# Two chlorine doses for a saturation curve

I want the amplitude and the rate constant of a saturating etch curve from two runs. Throughout, $t$ is the Cl$_2$ dose time in one cycle, $k$ the rate constant and $t_m$ the longest allowed dose. I use the dimensionless doses $x=kt$ and $X=kt_m$.

## Problem 1. From surface coverage to a reading

A model silicon film is etched in cycles. During the dose the chlorinated fraction $\theta$ obeys $d\theta/dt=k(1-\theta)$. The removal step takes off a thickness $E_{\max}\theta$ and restores $\theta=0$; nothing else removes silicon. An ellipsometer reads the film thickness before and after a run of $N$ equal cycles. Find the etch per cycle $E(t)$ and the standard error of its measured value.

**Solution.** With $\theta(0)=0$ the rate equation integrates to $\theta=1-e^{-kt}$, so

$$E(t)=E_{\max}\left(1-e^{-kt}\right).$$

Every cycle starts from the same surface, so a run removes $N E(t)$. I estimate $E$ as the difference of the two thickness readings divided by $N$. I take the reading errors as independent, with zero mean and equal standard deviation $s$. The variance of the difference is $2s^2$, hence

$$\sigma=\frac{\sqrt2\,s}{N}.$$

Each run gets its own pair of readings and the same $N$. The errors of two runs are then independent and equal in size, whatever the doses.

## Problem 2. What two runs say about two parameters

Runs are made at $t_1<t_2$. For errors small enough to linearise the model, find the determinant of the covariance matrix of $(E_{\max},k)$ and the variance of $k$.

**Solution.** The sensitivities are

$$\frac{\partial E}{\partial E_{\max}}=1-e^{-kt},\qquad \frac{\partial E}{\partial k}=E_{\max}\,t\,e^{-kt}.$$

I put them in a matrix $J$, one row per run. Reading errors $\boldsymbol\varepsilon$ shift the parameters by $J^{-1}\boldsymbol\varepsilon$, so the covariance is $C=\sigma^2(J^TJ)^{-1}$. Multiplying out the determinant gives

$$\det J=-\frac{E_{\max}}{k}D(x_1,x_2),$$

$$D(x_1,x_2)=x_1e^{-x_1}(1-e^{-x_2})-x_2e^{-x_2}(1-e^{-x_1}).$$

Therefore

$$\sqrt{\det C}=\frac{\sigma^2 k}{E_{\max}|D|}.$$

In the linearised model the area of a joint error ellipse at fixed $\chi^2$ is proportional to $\sqrt{\det C}$. A D-optimal pair minimises this area, which means that it maximises $|D|$.

The lower right element of $C$ is

$$\operatorname{Var}(k)=\frac{\sigma^2k^2}{E_{\max}^2}\,\frac{(1-e^{-x_1})^2+(1-e^{-x_2})^2}{D^2}.$$

This is a different function of the doses, and I return to it in Problem 6.

## Problem 3. Where the long dose goes

Show that $D>0$ for $0<x_1<x_2$, and that for any fixed short dose the best long dose is $t_m$.

**Solution.** Define

$$g(x)=\frac{x}{e^x-1}.$$

Factoring the determinant gives

$$D=(1-e^{-x_1})(1-e^{-x_2})\,[g(x_1)-g(x_2)].$$

The numerator of $g'(x)$ is $e^x-1-xe^x$. It vanishes at $x=0$ and has derivative $-xe^x<0$, so $g$ decreases for $x>0$. Hence $D>0$.

Now I differentiate with respect to the long dose:

$$\frac{\partial D}{\partial x_2}=e^{-x_2}(1-e^{-x_1})\,[g(x_1)+x_2-1].$$

Because $1-e^{-x}<x$ for $x>0$,

$$g(x)+x=\frac{x}{1-e^{-x}}>1.$$

With $x_2>x_1$ the bracket exceeds $g(x_1)+x_1-1>0$. The determinant rises with $x_2$ all the way to the limit, so $x_2=X$, or $t_2=t_m$.

## Problem 4. Where the short dose goes

With the long dose at $t_m$, find the short dose that maximises $D$, and the maximum itself.

**Solution.** The derivative is

$$\frac{\partial D}{\partial x_1}=e^{-x_1}(1-e^{-X})\,[1-x_1-g(X)].$$

The bracket falls linearly with $x_1$ and changes sign once, from plus to minus, at

$$\boxed{\,k t_1=x_*=1-\frac{X}{e^X-1},\qquad t_2=t_m\,}$$

This point lies inside the allowed range. From $e^X-1>X$ I get $g(X)<1$, so $x_*>0$; from $g(X)+X>1$ I get $x_*<X$. It is therefore the single maximum, and with Problem 3 it settles the pair.

For the height of the maximum I collect the terms in $e^{-x_1}$:

$$D=e^{-x_1}\left[x_1(1-e^{-X})+Xe^{-X}\right]-Xe^{-X}.$$

At $x_1=x_*$ the square bracket equals $1-e^{-X}$, so

$$D_*(X)=e^{-x_*}(1-e^{-X})-Xe^{-X}.$$

The amplitude $E_{\max}$ has dropped out of the optimal doses. The rate constant has not: I need a prior guess of $k$ to turn $x_*$ into a time.

## Problem 5. Short and long limits

Find the optimal short dose when $t_m$ is far below $1/k$ and when it is far above. Show that it stays below both $1/k$ and $t_m/2$.

**Solution.** For small $X$, $g(X)=1-X/2+O(X^2)$. Hence $x_*\to X/2$ and $t_1\to t_m/2$. For large $X$, $g(X)\to0$, hence $x_*\to1$ and $t_1\to1/k$. This is the case of an accessible plateau: one run fixes the height, the other sits one time constant up the curve. The determinant then tends to $D_*=1/e$.

The bound $x_*<1$ follows from $g(X)>0$. For the other bound I rewrite

$$x_*=1+\frac X2-\frac X2\coth\frac X2.$$

Since $\tanh y<y$ for $y>0$, $y\coth y>1$, and so $x_*<X/2$.

The optimal short dose $x_*$ falls furthest below the smaller of its two bounds, $X/2$ and 1, where these cross at $X=2$; towards either end it approaches them. Both curves are plotted against the scaled longest dose $X=kt_m$, and no other parameter enters.

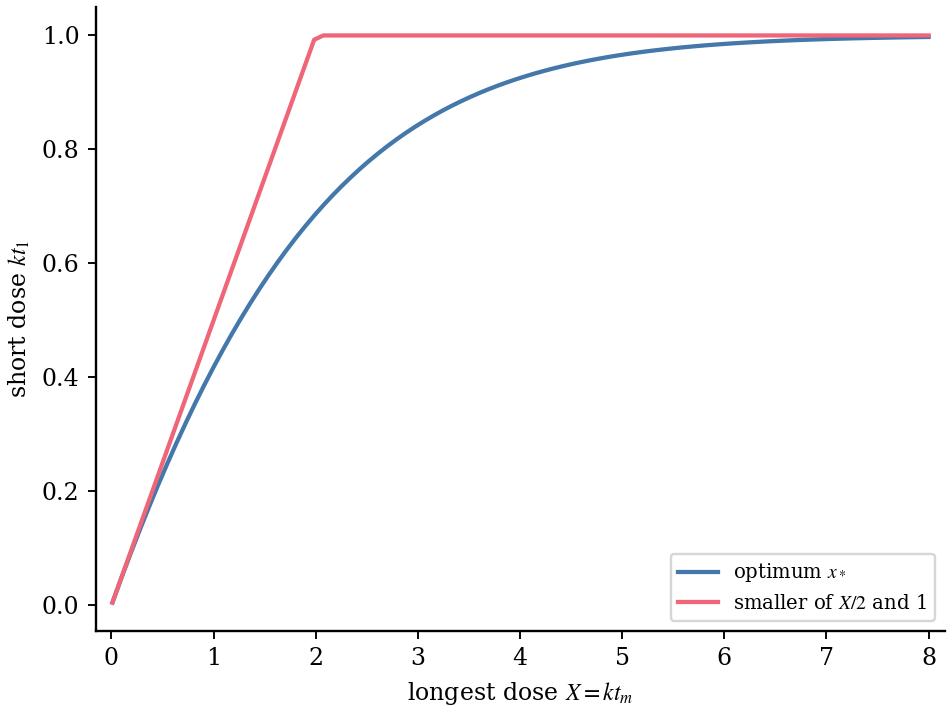

| $X=kt_m$ | $kt_1$ | $t_1/t_m$ | $D_*$ |
|---|---|---|---|
| 1 | 0.418 | 0.418 | 0.0483 |
| 2 | 0.687 | 0.343 | 0.164 |
| 4 | 0.925 | 0.231 | 0.316 |
| 8 | 0.997 | 0.125 | 0.366 |

## Problem 6. When the rate constant alone matters

(a) $E_{\max}$ is already known without error. Which doses minimise $\operatorname{Var}(k)$? (b) $E_{\max}$ is unknown, and the long dose stays at $t_m$. Does the D-optimal short dose minimise $\operatorname{Var}(k)$?

**Solution.** (a) One parameter remains, and

$$\operatorname{Var}(k)=\frac{\sigma^2}{\sum_i\left(E_{\max}t_ie^{-kt_i}\right)^2}.$$

Each term can be maximised separately. The function $xe^{-x}$ has derivative $(1-x)e^{-x}$: it rises up to $x=1$ and falls beyond. Every run therefore belongs at

$$t=\min\left(\frac1k,\;t_m\right).$$

For $X\ge1$ this is $t=1/k$ itself, not a limit. Two such runs give

$$\frac{\sqrt{\operatorname{Var}(k)}}{k}=\frac{e\,\sigma}{\sqrt2\,E_{\max}}.$$

With a known plateau no run has to be spent at $t_m$.

(b) I take the logarithm of $\operatorname{Var}(k)$ from Problem 2 and differentiate at $x_1=x_*$. There $\partial D/\partial x_1=0$, so the numerator alone contributes:

$$\left.\frac{\partial\ln\operatorname{Var}(k)}{\partial x_1}\right|_{x_*}=\frac{2(1-e^{-x_*})e^{-x_*}}{(1-e^{-x_*})^2+(1-e^{-X})^2}>0.$$

So it does not. A slightly shorter dose lowers the error of $k$, at the price of a larger joint ellipse. The boxed pair is the best one for $E_{\max}$ and $k$ together.

## Problem 7. Planning the chlorine runs

The longest allowed Cl$_2$ dose is 3 s and each run has 10 cycles. For the model silicon film I assume a prior rate constant of 0.8 s$^{-1}$, a plateau of 0.6 nm per cycle and a thickness reading error $s$ of 0.05 nm. Plan the two runs, predict the errors, and compare with doses of 2 s and 3 s.

**Solution.** The scaled limit is $X=kt_m$ = 2.40. The boxed formula gives $kt_1$ = 0.761, so the doses are

- short run: $t_1$ = 0.951 s,
- long run: $t_2=t_m$ = 3 s.

The error of the etch per cycle is $\sigma=\sqrt2\,s/N$ = 0.00707 nm. With $D_*$ = 0.207, the variance formula of Problem 2 predicts a relative standard error of 5.99 percent for $k$.

For the comparison pair, the ratio of error ellipse areas is $D_*/D(kt_a,X)$, where $t_a$ is its shorter dose. This ratio is 1.73: the comparison pair has the larger ellipse by that factor, for the same number of cycles.

Two variants follow from Problem 6. If I care about $k$ alone and keep the long dose at $t_m$, numerical minimisation of $\operatorname{Var}(k)$ moves the short dose to 0.822 s. The relative error becomes 5.92 percent. If instead the plateau is known beforehand, both runs go to $1/k$ = 1.25 s, and the relative error is 2.27 percent.

These errors belong to the model film with the assumed parameters.

## Problem 8. A wrong guess, and the next plan

(a) How much is lost if the true rate constant is half or twice the guess? (b) The two planned runs remove 3.3 nm and 5.5 nm in total. Find $k$ and $E_{\max}$, and update the short dose.

**Solution.** (a) Let $r$ be the true rate constant divided by the guess. The times are fixed, so the actual scaled doses are $rx_*$ and $rX$. I compare their determinant with the best one at the true rate:

$$\eta(r)=\frac{D(rx_*,\,rX)}{D_*(rX)}.$$

The ellipse is larger than the attainable one by $1/\eta$. For $r=1/2$ I find $\eta$ = 0.965, and for $r=2$ I find $\eta$ = 0.878.

(b) The plateau cancels in the ratio of the two losses:

$$\rho=\frac{1-e^{-kt_1}}{1-e^{-kt_2}},\qquad \frac{d\ln\rho}{dk}=\frac{g(kt_1)-g(kt_2)}{k}>0.$$

The sign comes from the decrease of $g$ in Problem 3. As $k$ runs from zero to infinity, $\rho$ rises from $t_1/t_2$ to 1. A measured ratio between these bounds therefore fixes one value of $k$. Here $\rho$ = 0.600, above the lower bound 0.317, and the root is

- $k$ = 0.846 s$^{-1}$, with standard error 0.0488 s$^{-1}$,
- $E_{\max}=E(t_m)/(1-e^{-kt_m})$ = 0.597 nm per cycle.

The standard error uses the variance formula of Problem 2 at the fitted parameters. The fitted rate is larger than the guess. Putting it into the boxed formula gives the next pair: a short dose of 0.925 s, slightly below the first plan, and again the long dose of 3 s.